# Worst-case oxide loss during a nonuniform nitride strip

**The statement.** A nitride film lies on oxide. Its thickness is between $T(1-\delta)$ and $T(1+\delta)$, and it is etched at a local rate between $R(1-\varepsilon)$ and $R(1+\varepsilon)$. Exposed oxide is etched at the rate $R/S$ everywhere. The site that clears last sets the time, and the etch then continues for a further fraction $\omega$ of that time. The oxide loss at every site is at most

$$L_{\max}=\frac{T}{S}\left[\frac{(1+\omega)(1+\delta)}{1-\varepsilon}-\frac{1-\delta}{1+\varepsilon}\right].$$

The comments below take the phrases of this statement in turn, prove the bound, and draw its consequences.

## Comments on the premises

**1. "thickness" and "local rate".** Let $h(x)$ be the initial nitride thickness at site $x$ and $r(x)$ the nitride etch rate there. The premises are these:

- The etchant reaches the whole nitride surface at time $t=0$.
- Each rate is constant in time, and the etch front moves along the film normal, so that each site can be treated by itself.
- Oxide starts to etch at the moment when the nitride above it is gone.
- Thicknesses are continuum averages, so a loss may be a fraction of an atomic layer.
- The parameters satisfy $T,R,S>0$, $0\le\delta<1$, $0\le\varepsilon<1$ and $\omega\ge 0$.

The condition $\varepsilon<1$ keeps the slowest rate positive, so every site clears in a finite time. The wafer is described either by finitely many sites or by continuous profiles on a closed, bounded surface. In both cases a last clearing time exists.

**2. "between".** The numbers $\delta$ and $\varepsilon$ are half-widths of full ranges, relative to the nominal values $T$ and $R$. They are not standard deviations. The proof uses the limits at every site, so a standard deviation may not be inserted unless it also bounds the whole range.

**3. "at the rate $R/S$ everywhere".** The selectivity $S$ is defined at the nominal nitride rate. With $v$ for the oxide rate,

$$S=\frac{R}{v},\qquad v=\frac{R}{S}.$$

The local ratio of nitride rate to oxide rate is $r(x)/v=S\,r(x)/R$, which lies between $S(1-\varepsilon)$ and $S(1+\varepsilon)$. This variation comes from the nitride rate alone. Replacing $S$ by $S(1-\varepsilon)$ in the prefactor of $L_{\max}$ would raise the oxide rate to $v/(1-\varepsilon)$, contrary to the premise. The spread of the nitride rate enters through the clearing times.

## Comments on the time

**4. When one site clears.** While nitride remains, its thickness is $h(x)-r(x)t$. Setting this to zero gives the clearing time

$$\tau(x)=\frac{h(x)}{r(x)}.$$

**5. Why the extremes sit at the corners.** All quantities in the quotient are positive. Increasing $h$ raises the quotient, and increasing $r$ lowers it. The largest numerator with the smallest denominator therefore gives an upper limit, and the reverse choice gives a lower limit:

$$\tau_-\le\tau(x)\le\tau_+,\qquad
\tau_-=\frac{T(1-\delta)}{R(1+\varepsilon)},\qquad
\tau_+=\frac{T(1+\delta)}{R(1-\varepsilon)}.$$

The last site to clear need not be the thickest, nor need it be the slowest in rate. It is the site with the largest quotient $h/r$.

**6. "a further fraction $\omega$ of that time".** Two ways of timing the etch fit this phrase. Let $\tau_{\rm last}$ be the largest $\tau(x)$ on the wafer at hand.

- *Endpoint timing:* the etch ends at $t_{\rm e}=(1+\omega)\tau_{\rm last}$.
- *Fixed timing:* the etch ends at $t_{\rm e}=(1+\omega)\tau_+$, whatever wafer is present.

Since $\tau_{\rm last}\le\tau_+$ and $\omega\ge0$, both choices satisfy

$$\tau_{\rm last}\le t_{\rm e}\le(1+\omega)\tau_+ .$$

The left inequality says that all nitride is removed. The right inequality is what the bound on the loss needs, so one proof serves both choices.

## Comments on the loss

**7. Loss at one site.** The oxide at $x$ is exposed from $\tau(x)$ to $t_{\rm e}$. Integrating the constant oxide rate over this interval gives

$$L(x)=\int_{\tau(x)}^{t_{\rm e}}v\,dt=v\,[t_{\rm e}-\tau(x)].$$

It is nonnegative, because $t_{\rm e}\ge\tau_{\rm last}\ge\tau(x)$. This expression assumes that oxide remains until $t_{\rm e}$. For an initial oxide thickness $H$, the actual loss is the smaller of $H$ and $L(x)$, and the bound below still covers it.

**8. The bound.** The end time enters with a plus sign and the local clearing time with a minus sign. Inserting the upper limit of the first and the lower limit of the second yields

$$\begin{aligned}
L(x)&\le v\,[(1+\omega)\tau_+-\tau_-]\\
&=\frac{R}{S}\left[(1+\omega)\frac{T(1+\delta)}{R(1-\varepsilon)}-\frac{T(1-\delta)}{R(1+\varepsilon)}\right]\\
&=\frac{T}{S}\left[\frac{(1+\omega)(1+\delta)}{1-\varepsilon}-\frac{1-\delta}{1+\varepsilon}\right]=L_{\max}.
\end{aligned}$$

The nominal rate $R$ cancels. At fixed $S$, a faster etchant shortens the exposure by the same factor by which it raises the oxide rate.

**9. Why opposite limits may be used together.** The two terms contain $\delta$ with opposite meanings: thick nitride in the first, thin nitride in the second. This is no contradiction, because the terms belong to different sites. One site determines how long the etch lasts, and another site suffers the longest exposure.

**10. The bound is attained.** Let $\rho$ run from 0 at the wafer centre to 1 at its edge, and take

$$h(\rho)=T(1+\delta\cos\pi\rho),\qquad r(\rho)=R(1-\varepsilon\cos\pi\rho).$$

These profiles respect the limits. From centre to edge $h$ does not increase and $r$ does not decrease, so the largest clearing time is at the centre and the smallest is at the edge. They equal $\tau_+$ and $\tau_-$. With either timing of comment 6, the edge loses $L_{\max}$, provided that the oxide is at least that thick. Hence no smaller bound follows from the same premises.

## Comments on what the formula contains

**11. Nonuniformity and overetch separated.** Take the terms without $\omega$ over a common denominator:

$$\frac{1+\delta}{1-\varepsilon}-\frac{1-\delta}{1+\varepsilon}
=\frac{(1+\delta)(1+\varepsilon)-(1-\delta)(1-\varepsilon)}{1-\varepsilon^2}
=\frac{2(\delta+\varepsilon)}{1-\varepsilon^2}.$$

In the numerator the terms 1 and $\delta\varepsilon$ cancel, while $\delta$ and $\varepsilon$ double. Therefore

$$L_{\max}=\frac{T}{S}\left[\frac{2(\delta+\varepsilon)}{1-\varepsilon^2}+\omega\,\frac{1+\delta}{1-\varepsilon}\right].$$

The first term is the loss at the first-cleared site while the last site is still clearing. It remains when $\omega=0$. The second term is the loss during the overetch. For a uniform film and rate, $\delta=\varepsilon=0$, the result reduces to $\omega T/S$.

**12. The linear estimate lies on the unsafe side.** To first order in $\delta$, $\varepsilon$ and $\omega$, the bracket is $2(\delta+\varepsilon)+\omega$. Subtracting this from the full bracket leaves

$$\frac{2(\delta+\varepsilon)\varepsilon^2}{1-\varepsilon^2}+\frac{\omega(\delta+\varepsilon)}{1-\varepsilon}\ge0.$$

The linear estimate therefore never exceeds the bound. It falls below it whenever either remainder term is positive.

**13. Correlation between thickness and rate.** Suppose that thick sites etch fast, with one variable $s$ controlling both quantities:

$$h=T(1+\delta s),\qquad r=R(1+\varepsilon s),\qquad -1\le s\le1.$$

Then

$$\frac{d\tau}{ds}=\frac{T}{R}\,\frac{\delta-\varepsilon}{(1+\varepsilon s)^2}.$$

Its sign does not change with $s$, so the extreme clearing times are at $s=\pm1$. If both ends occur on the wafer, the difference between the last and first clearing times is

$$\frac{T}{R}\left|\frac{1+\delta}{1+\varepsilon}-\frac{1-\delta}{1-\varepsilon}\right|
=\frac{T}{R}\,\frac{2|\delta-\varepsilon|}{1-\varepsilon^2}.$$

Compared with comment 11, the sum $\delta+\varepsilon$ has become $|\delta-\varepsilon|$. For $\delta=\varepsilon$ all sites clear together. The general bound makes no assumption about correlation and must therefore allow for thick sites that etch slowly.

**14. Which tolerance weighs more.** Write $G=SL_{\max}/T$ for the bracket. Differentiation gives

$$\frac{\partial G}{\partial\delta}=\frac{1+\omega}{1-\varepsilon}+\frac{1}{1+\varepsilon},\qquad
\frac{\partial G}{\partial\varepsilon}=\frac{(1+\omega)(1+\delta)}{(1-\varepsilon)^2}+\frac{1-\delta}{(1+\varepsilon)^2}.$$

Both are positive, so replacing a tolerance by a larger one keeps the bound valid. Their difference is

$$\frac{\partial G}{\partial\varepsilon}-\frac{\partial G}{\partial\delta}
=(\delta+\varepsilon)\left[\frac{1+\omega}{(1-\varepsilon)^2}-\frac{1}{(1+\varepsilon)^2}\right]\ge0,$$

because $1+\omega\ge1$ and $(1-\varepsilon)^2\le(1+\varepsilon)^2$. A small reduction of $\varepsilon$ thus lowers the bound, to first order in that reduction, by at least as much as an equal reduction of $\delta$.

## Comments on changed premises

**15. If the oxide rate follows the nitride rate.** Replace the uniform oxide rate by $r(x)/S$, which makes the local selectivity equal to $S$ at every site. The loss becomes

$$L'(x)=\frac{r(x)}{S}\left[t_{\rm e}-\frac{h(x)}{r(x)}\right]=\frac{r(x)t_{\rm e}-h(x)}{S}.$$

It increases with $r$ and $t_{\rm e}$ and decreases with $h$. Inserting the corresponding limits gives

$$L'_{\max}=\frac{T}{S}\left[\frac{(1+\omega)(1+\delta)(1+\varepsilon)}{1-\varepsilon}-(1-\delta)\right]=(1+\varepsilon)L_{\max}.$$

The fast site now clears early and also has the fastest oxide etch. The extra factor $1+\varepsilon$ expresses the second effect.

**16. If overetch is a fraction of the nominal time.** The nominal clearing time is $T/R$. Two further conventions must be kept apart from the one used above.

- *The addition starts at the latest possible clearing time:* $t_{\rm e}=\tau_++\omega T/R$. The overetch term in the bracket is then $\omega$ instead of $\omega(1+\delta)/(1-\varepsilon)$. The worst-case loss is smaller than $L_{\max}$ by $(T/S)\,\omega(\delta+\varepsilon)/(1-\varepsilon)$.
- *The whole etch is timed from the nominal value:* $t_{\rm e}=(1+\omega)T/R$. Every permitted wafer clears if and only if $t_{\rm e}\ge\tau_+$, which means

$$\omega\ge\frac{1+\delta}{1-\varepsilon}-1=\frac{\delta+\varepsilon}{1-\varepsilon}.$$

In this second case the worst-case oxide loss is

$$\frac{T}{S}\left[1+\omega-\frac{1-\delta}{1+\varepsilon}\right]
=\frac{T}{S}\left[\omega+\frac{\delta+\varepsilon}{1+\varepsilon}\right].$$

**17. From an oxide budget to a selectivity.** Let $B>0$ be the largest permitted loss. Since $L_{\max}=TG/S$, the requirement $L_{\max}\le B$ is equivalent to

$$S\ge\frac{TG}{B}.$$

At a given selectivity, solving the separated form in comment 11 for the overetch gives

$$\omega\le\frac{1-\varepsilon}{1+\delta}\left[\frac{SB}{T}-\frac{2(\delta+\varepsilon)}{1-\varepsilon^2}\right].$$

If the square bracket is negative, no nonnegative overetch meets the budget. The spread of the clearing times has then already used more than $B$ in the worst case.

For an oxide of thickness $H$, some oxide remains at every site of every permitted wafer if and only if $L_{\max}<H$. The bound proves sufficiency, and the wafer of comment 10 proves necessity. The equivalent condition on selectivity is $S>TG/H$.

## Numerical illustration: a nitride liner over thin oxide

**18. The numbers put in.** A nitride liner of nominal thickness $T=$ 10 nm covers $H=$ 2 nm of oxide. The model uses the assumed values $\delta=$ 0.05, $\varepsilon=$ 0.08, $\omega=$ 0.2, $S=$ 30 and $R=$ 0.1 nm/s. The oxide rate is uniform, and the etch has the fixed timing of comment 6.

The earliest and latest possible clearing times are

$\tau_-=$ 88.0 s and $\tau_+=$ 114 s.

With overetch, the process ends at $t_{\rm e}=$ 137 s. The longest oxide exposure is therefore 49.0 s. At the oxide rate $v=$ 0.00333 nm/s, the worst-case loss is

$L_{\max}=$ 0.163 nm.

The spread of clearing times contributes 0.0872 nm and the overetch contributes 0.0761 nm, so the spread is the larger part in this model. At least 1.84 nm of oxide remains at every site. With the same tolerances and overetch, the selectivity must exceed 2.45 to leave some oxide everywhere in the worst case; the assumed selectivity meets this condition.

The half-width $\varepsilon$ of the rate range is varied in the plot of $L_{\max}$ and its two contributions, with $T=$ 10 nm, $\delta=$ 0.05, $\omega=$ 0.2 and $S=$ 30 held fixed. The overetch is the larger contribution at small $\varepsilon$, but the spread of clearing times grows faster and overtakes it at $\varepsilon=$ 0.061, below the assumed value marked by the vertical line.

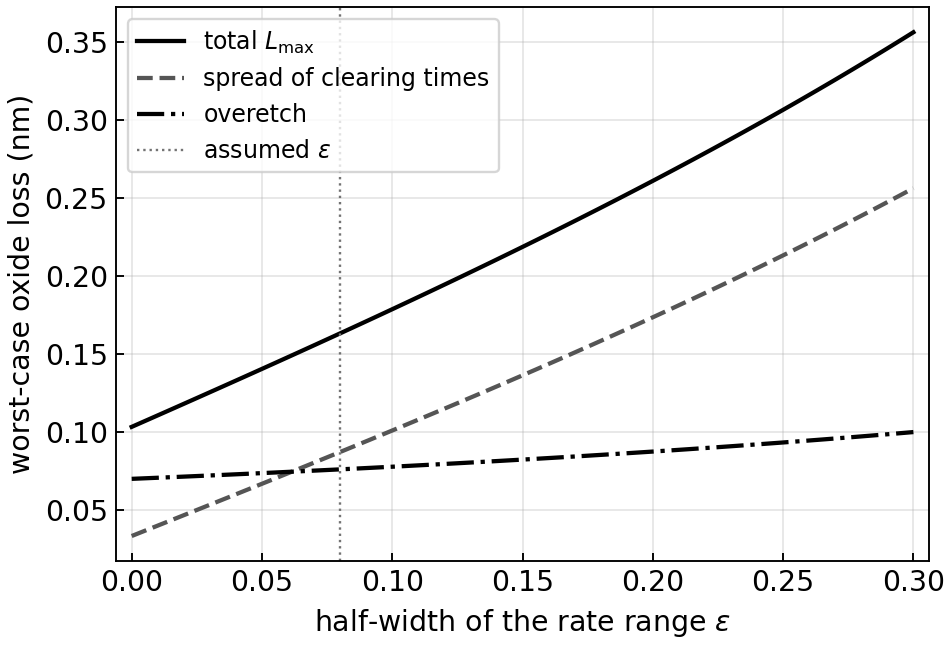

